# Fierz ambiguity of the Hubbard interaction in TRILEX

## Statement and conventions

**Model.** One orbital per site of a square lattice of $N$ sites, nearest-neighbour hopping $t>0$, on-site repulsion $U>0$:

$$H=\sum_{k\sigma}\varepsilon_k c^\dagger_{k\sigma}c_{k\sigma}+U\sum_i D_i,\qquad D=n_\uparrow n_\downarrow,\qquad \varepsilon_k=-2t(\cos k_x+\cos k_y).$$

The lattice constant, $\hbar$ and $k_B$ are 1. The density is held at one electron per site.

**Bilinears.** With $\sigma^0=1$ and Pauli matrices $\sigma^{x,y,z}$,

$$n^I=\sum_{ab}c^\dagger_a\sigma^I_{ab}c_b,\qquad n^0=n=n_\uparrow+n_\downarrow,\qquad n^J=s^J\quad(J=x,y,z).$$

There is no factor $1/2$ in $s^J$. The coupling of $n$ is $U_{ch}$, that of $s^J$ is $U_J$.

**TRILEX.** The triply irreducible local expansion writes the interaction as $\frac12\sum_I U^I n^I n^I$, couples each $n^I$ to a boson, and takes the three-leg electron-boson vertex from a local impurity problem. The screened interaction is

$$W^I(q)=\frac{U^I}{1-U^IP^I(q)}=\frac{U^I}{1+U^I\Pi^I(q)},\qquad \Pi^I=-P^I.$$

**Bare-vertex limit.** Here this means: the three-leg vertex is set to $\sigma^I$, and the electron propagators are those of the half-filled band $\varepsilon_k$. The self-energy generated by $W$ is not fed back.

**Result.** Up to one-body terms, $UD=\frac12\sum_I U^In^In^I$ holds for a one-parameter family in each of two decouplings:

| Decoupling | Condition | Charge coupling | Spin coupling |
|---|---|---|---|
| Heisenberg ($x,y,z$) | $U_{ch}-3U_{sp}=U$ | $(3a-1)U$ | $(a-\frac23)U$ |
| Ising ($z$ only) | $U_{ch}-U_{sp}=U$ | $aU$ | $(a-1)U$ |

The bare-vertex limit has a spin instability when

$$\boxed{\;2\left(\tfrac23-a\right)U\chi_0(q)=1\ \text{(Heisenberg)},\qquad 2(1-a)U\chi_0(q)=1\ \text{(Ising)}\;}$$

$$\chi_0(q)=\frac1N\sum_k\frac{f_k-f_{k+q}}{\varepsilon_{k+q}-\varepsilon_k},$$

where $f_k$ is the Fermi function at $\varepsilon_k$ with chemical potential zero. Terms with equal energies take their limit $-f'(\varepsilon_k)$. The Hamiltonian does not depend on $a$; the condition does.

## Derivation 1: squares of operators and a Gaussian field

### Step 1. Squares on one site

Since $n_\sigma^2=n_\sigma$,

$$n^2=n_\uparrow+n_\downarrow+2n_\uparrow n_\downarrow=n+2D,\qquad (s^z)^2=n-2D.$$

For $s^x=c^\dagger_\uparrow c_\downarrow+c^\dagger_\downarrow c_\uparrow$ the square of each term vanishes. The cross terms give

$$(s^x)^2=c^\dagger_\uparrow c_\downarrow c^\dagger_\downarrow c_\uparrow+c^\dagger_\downarrow c_\uparrow c^\dagger_\uparrow c_\downarrow
=n_\uparrow(1-n_\downarrow)+n_\downarrow(1-n_\uparrow)=n-2D.$$

In $s^y=-ic^\dagger_\uparrow c_\downarrow+ic^\dagger_\downarrow c_\uparrow$ the cross terms carry $(-i)(i)=1$, so $(s^y)^2=n-2D$ as well.

### Step 2. The condition on the couplings

Insert the squares:

$$\frac12\Big[U_{ch}n^2+\sum_JU_J(s^J)^2\Big]=\Big(U_{ch}-\sum_JU_J\Big)D+\frac12\Big(U_{ch}+\sum_JU_J\Big)n.$$

On the states $|0\rangle,|\uparrow\rangle,|\downarrow\rangle,|\uparrow\downarrow\rangle$ the operator $n$ has values $0,1,1,2$ and $D$ has values $0,0,0,1$. They are linearly independent. The two-body part therefore equals $UD$ if and only if

$$U_{ch}-\sum_JU_J=U.$$

- Heisenberg: $U_x=U_y=U_z=U_{sp}$ gives $U_{ch}-3U_{sp}=U$. Check: $(3a-1)-3(a-\frac23)=1$.
- Ising: $U_x=U_y=0$, $U_z=U_{sp}$ gives $U_{ch}-U_{sp}=U$. Check: $a-(a-1)=1$.

The one-body remainder is $\frac12(6a-3)Un$ (Heisenberg) or $\frac12(2a-1)Un$ (Ising). Both vanish at $a=1/2$:

$$D=\tfrac14n^2-\tfrac1{12}\sum_J(s^J)^2=\tfrac14n^2-\tfrac14(s^z)^2 .$$

### Step 3. The action

Moving creation operators to the left in $(n^I)^2$ leaves a remainder $c^\dagger(\sigma^I)^2c=n$. Normal ordering thus removes exactly one $n$ from every square:

$$UD=\frac12\sum_IU^I\big[(n^I)^2-n\big]=\frac12\sum_IU^I:\!(n^I)^2\!:\,.$$

In the coherent-state path integral a normal-ordered product becomes the product of Grassmann bilinears. The interaction part of the action is $\frac12\sum_I U^In^In^I$ with no additional one-body term, for every $a$.

### Step 4. The boson

For each non-zero $U^I$, at each site and time, use

$$e^{-\frac12U^I(n^I)^2}\propto\int d\phi\;e^{\frac{\phi^2}{2U^I}-\phi n^I}.$$

The exponent is stationary at $\phi=U^In^I$, where it equals $-\frac12U^I(n^I)^2$. The contour is the real axis for $U^I<0$ and the imaginary axis for $U^I>0$. The electrons now feel the one-body term $\phi^In^I$.

Integrate out the electrons. The saddle point without spin order has $\bar\phi^J=0$ and a uniform $\bar\phi^0=U_{ch}\langle n\rangle$. The latter is a shift of the chemical potential. Fixed density compensates it: at half filling the effective chemical potential is zero, because $\varepsilon_{k+Q}=-\varepsilon_k$ with $Q=(\pi,\pi)$.

Expand about this point. The cumulant expansion

$$-\ln\langle e^{-\phi n}\rangle_0=\phi\langle n\rangle_0-\tfrac12\phi^2\langle n^2\rangle_{0,c}+\dots$$

gives, with $q$ now including a Matsubara frequency,

$$S^{(2)}=-\frac12\sum_{q,I}\phi^I_{-q}\left[\frac1{U^I}+\Pi^I(q)\right]\phi^I_q .$$

Here $\Pi^I$ is the connected correlation function of $n^I$ in the free band. Hence $\langle\phi^I\phi^I\rangle=-U^I/(1+U^I\Pi^I)=-W^I$. This is the screened interaction of the bare-vertex limit.

### Step 5. The bubble

With $G(k)=(i\omega-\varepsilon_k)^{-1}$, Wick's theorem gives

$$\Pi^{IJ}(q)=-\frac TN\sum_k\mathrm{tr}\left[\sigma^IG(k+q)\sigma^JG(k)\right]=2\delta_{IJ}\,\chi_0(q).$$

The factor 2 is the spin trace. The frequency sum gives the stated $\chi_0$ at zero boson frequency.

At boson frequency $\Omega$, put $\Delta=\varepsilon_{k+q}-\varepsilon_k$. The map $k\to-k-q$ pairs each term with its complex conjugate, so the imaginary parts cancel and

$$\chi_0(q,i\Omega)=\frac1N\sum_k\frac{(f_k-f_{k+q})\Delta}{\Delta^2+\Omega^2}.$$

Every term is non-negative, since $f$ decreases with energy, and no term grows with $\Omega^2$. The static mode softens first.

### Step 6. The instability

For $U_{sp}<0$ the spin field is real and its static kernel is

$$\frac1{|U_{sp}|}-2\chi_0(q).$$

The paramagnetic saddle is stable against this mode while the kernel is positive. It becomes marginal at $2|U_{sp}|\chi_0(q)=1$. Inserting $|U_{sp}|=(\frac23-a)U$ or $(1-a)U$ gives the boxed conditions.

For $U_{sp}\ge0$ there is no spin instability in this limit. This is the range $a\ge\frac23$ (Heisenberg) or $a\ge1$ (Ising).

## Derivation 2: antisymmetry and a self-consistent field

### Step 1. Interaction as a two-particle matrix

Normal-order the ansatz on one site:

$$\frac12\sum_IU^In^In^I=\frac12\sum_{abcd}V_{ab,cd}\,c^\dagger_ac^\dagger_cc_dc_b+\frac12\Big(\sum_IU^I\Big)n,$$

$$V_{ab,cd}=\sum_IU^I\sigma^I_{ab}\sigma^I_{cd}.$$

Read $V$ as a matrix from the spin pair $(b,d)$ to the pair $(a,c)$:

$$V=U_{ch}+\sum_JU_J\,\sigma^J\otimes\sigma^J .$$

Let $X$ exchange the two spins of a pair. Because $c_dc_b=-c_bc_d$, exchanging $b$ and $d$ in $V$ reverses the sign of the operator. Averaging the two forms gives

$$\frac12\sum V_{ab,cd}c^\dagger_ac^\dagger_cc_dc_b=\frac14\sum A_{ab,cd}c^\dagger_ac^\dagger_cc_dc_b,\qquad A=V(1-X).$$

### Step 2. Projection on the singlet

$1-X$ vanishes on the three triplet states and equals 2 on the singlet. On the singlet the total spin is zero, so $\sigma^J_2$ acts as $-\sigma^J_1$ and

$$\sigma^J_1\sigma^J_2|s\rangle=-(\sigma^J_1)^2|s\rangle=-|s\rangle .$$

Therefore

$$A=\Big(U_{ch}-\sum_JU_J\Big)(1-X).$$

For $UD$ itself one may take $V=U$, because $\frac12U\sum_{ac}c^\dagger_ac^\dagger_cc_cc_a=UD$. Its antisymmetrised matrix is $U(1-X)$. The two interactions agree if and only if $U_{ch}-\sum_JU_J=U$. The Heisenberg and Ising choices give the two lines of the table.

The parameter $a$ moves strength between parts of $V$ that the antisymmetry of the electrons makes equivalent. This is the Fierz ambiguity.

### Step 3. What the bare vertex retains

An electron with vertex $\sigma^I$ feels the direct field of the other electrons. On site $i$ this is

$$\sum_IU^I\langle n^I_i\rangle n^I_i .$$

The exchange contraction of the same interaction is absent. The direct field is built from $V$, not from $A$.

Add a weak static probe $-\sum_ih_is^J_i$ with $h_i=he^{iq\cdot r_i}$, and let $m_i=me^{iq\cdot r_i}$ be the induced $\langle s^J_i\rangle$. Complex amplitudes are admissible because the response is linear. The total perturbation is

$$\sum_iw_is^J_i,\qquad w=U_Jm-h.$$

### Step 4. Response of the free band

Quantise spin along $J$, so that spin $\sigma=\pm1$ feels $\sigma w_i$. In momentum space the one-particle Hamiltonian gains the element $\sigma w$ from $k$ to $k+q$. In equilibrium the one-particle density matrix $\rho$ is the Fermi function of the one-particle Hamiltonian and commutes with it. To first order,

$$(\varepsilon_{k+q}-\varepsilon_k)\,\delta\rho_{k+q,k}+\sigma w\,(f_k-f_{k+q})=0,$$

$$\delta\rho_{k+q,k}=-\sigma w\,\frac{f_k-f_{k+q}}{\varepsilon_{k+q}-\varepsilon_k}.$$

Equal energies follow by continuity. Summing over momenta and spins with weight $\sigma$,

$$m=\frac1N\sum_{k\sigma}\sigma\,\delta\rho_{k+q,k}=-2\chi_0(q)\,w .$$

The trace of $\sigma^I\sigma^J$ vanishes for $I\ne J$, so no other component is induced at this order.

### Step 5. Self-consistency

Insert $w=U_Jm-h$:

$$m=2\chi_0(h-U_Jm)\quad\Rightarrow\quad m=\frac{2\chi_0(q)}{1+2U_J\chi_0(q)}\,h .$$

The response diverges at $1+2U_J\chi_0(q)=0$. With $U_J=(a-\frac23)U$ or $(a-1)U$ this is again the boxed result.

### Step 6. Restoring exchange removes $a$

Replace the direct matrix $V$ by $A$ in the mean field. From $X=\frac12(1+\sum_J\sigma^J\otimes\sigma^J)$ and $U_{ch}-\sum_JU_J=U$,

$$A=\frac U2\Big(1-\sum_J\sigma^J\otimes\sigma^J\Big).$$

Every spin component now has coupling $-U/2$, and the instability is at $U\chi_0(q)=1$ for every $a$ and for both decouplings. The dependence on $a$ in the bare-vertex limit comes from the omitted local exchange.

The direct-field condition coincides with this one at $a=\frac16$ (Heisenberg) and $a=\frac12$ (Ising). At the Heisenberg value $a=\frac16$ the charge coupling is also $-U/2$, so charge and spin become unstable together.

## Square lattice with $a=1/2$ and $U=4t$

### The leading wave vector

Put $g(x)=\tanh(x/2T)$ and $r(x)=g(x)/x$. With $x=\varepsilon_k$ and $y=\varepsilon_{k+q}$, each term of $\chi_0(q)$ is

$$F(x,y)=\frac{g(y)-g(x)}{2(y-x)},\qquad F(x,-x)=\frac{r(x)}2 .$$

The function $r$ is even and decreases with $|x|$, because $g$ is odd and concave for $x>0$. Let $p$ and $s$ be the absolute values of $x$ and $y$.

- Opposite signs: $2F=(p\,r(p)+s\,r(s))/(p+s)$, and
$$\frac{r(p)+r(s)}2-2F=\frac{[r(p)-r(s)](s-p)}{2(p+s)}\ge0 .$$
- Equal signs, $p>s$: $2F=[g(p)-g(s)]/(p-s)\le r(p)$, which is equivalent to $r(p)\le r(s)$. Hence $2F\le\frac12[r(p)+r(s)]$.

Averaging over $k$ gives $\chi_0(q)\le\chi_0(Q)$. The spin instability is reached first at $Q=(\pi,\pi)$, where

$$\chi_0(Q)=\frac1N\sum_k\frac{\tanh(\varepsilon_k/2T)}{2\varepsilon_k}.$$

### An integral for large $N$

With $u=(k_x+k_y)/2$ and $v=(k_x-k_y)/2$ the band is $\varepsilon=-4t\cos u\cos v$, so

$$t\chi_0(Q)=\left(\frac2\pi\right)^2\int_0^{\pi/2}\!\!du\int_0^{\pi/2}\!\!dv\;\frac{\tanh(2t\cos u\cos v/T)}{8\cos u\cos v}.$$

This decreases strictly with $T$ and tends to zero as $T\to\infty$. As $T\to0$ the integrand rises to $1/(8\cos u\cos v)$, whose integral diverges. So for every $U>0$ and every $a$ with $U_{sp}<0$ there is one temperature at which the spin condition is met at $Q$. That temperature falls as $a$ rises.

### Values at $T=t/5$

The integral gives $t\chi_0(Q)=$ 0.506. At $a=1/2$ the charge coupling is $U/2=2t$ in both decouplings, so the charge channel is stable. The spin couplings differ:

| Quantity at $a=1/2$ | Heisenberg | Ising |
|---|---|---|
| $U_{sp}$ | $-2t/3$ | $-2t$ |
| $2\lvert U_{sp}\rvert\chi_0(Q)$ at $U=4t$ | 0.675 | 2.03 |
| Threshold $U/t$ | 5.93 | 1.98 |
| Value of $a$ at the instability for $U=4t$ | 0.420 | 0.753 |

The last two rows follow from the boxed conditions solved for $U$ and for $a$:

$$a_c^{H}=\frac23-\frac1{2U\chi_0(Q)},\qquad a_c^{I}=1-\frac1{2U\chi_0(Q)}.$$

At the same $U$, $T$ and $a$, the paramagnet is stable in the Heisenberg decoupling and unstable in the Ising decoupling. The thresholds differ by the factor $(1-a)/(\frac23-a)=3$.

The Heisenberg threshold rises more steeply with $a$ than the Ising threshold. The curves show the value of $U/t$ at which the spin instability at $Q$ sets in, for half filling and $T/t=$ 0.2; with the local exchange restored, this value does not depend on $a$. At $a=$ 0.5 the line $U/t=$ 4 lies below the Heisenberg threshold and above the Ising one.

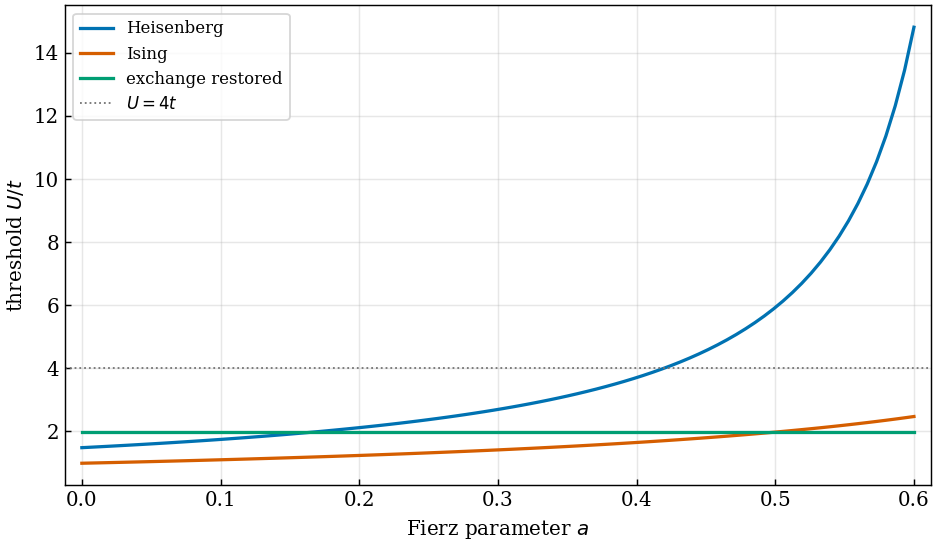

### The same threshold from energy levels

A static staggered field $\phi$ along one spin axis couples $k$ to $k+Q$. The levels are $\pm\sqrt{\varepsilon_k^2+\phi^2}$ for each spin. The effective action per site, multiplied by $T$, is

$$\Phi(\phi)=\frac{\phi^2}{2|U_{sp}|}-\frac{2T}N\sum_k\ln\left[2\cosh\frac{\sqrt{\varepsilon_k^2+\phi^2}}{2T}\right].$$

Its $\phi^2$ coefficient is $1/(2|U_{sp}|)-\chi_0(Q)$. The coefficient changes sign at $2|U_{sp}|\chi_0(Q)=1$, in agreement with both derivations.

## What each route assumes

**Shared premises.**

- One orbital per site and a local interaction $UD$.
- A paramagnetic reference state at fixed density, with propagators of the band $\varepsilon_k$.
- A three-leg vertex equal to $\sigma^I$.
- For the leading wave vector and the table: half filling and nearest-neighbour hopping.

**Derivation 1.**

- The identity for the couplings needs the fermion algebra on one site.
- The instability needs the path integral with one field per retained channel, expanded to second order about the saddle without spin order.
- Stability is judged by the sign of the quadratic kernel. This locates the loss of local stability; it does not exclude an earlier first-order transition.

**Derivation 2.**

- The identity needs the antisymmetry of two electrons on one site and the action of $\sigma^J\otimes\sigma^J$ on the singlet.
- The instability needs thermal equilibrium of independent electrons in the direct field, a static probe, and linear response.
- The instability is identified with a divergent response. Modes at non-zero frequency are not examined.

**Where $a$ enters.** In both routes the identity for $UD$ holds for every $a$. The dependence on $a$ enters when the direct field in the chosen channels is kept and its exchange partner is dropped.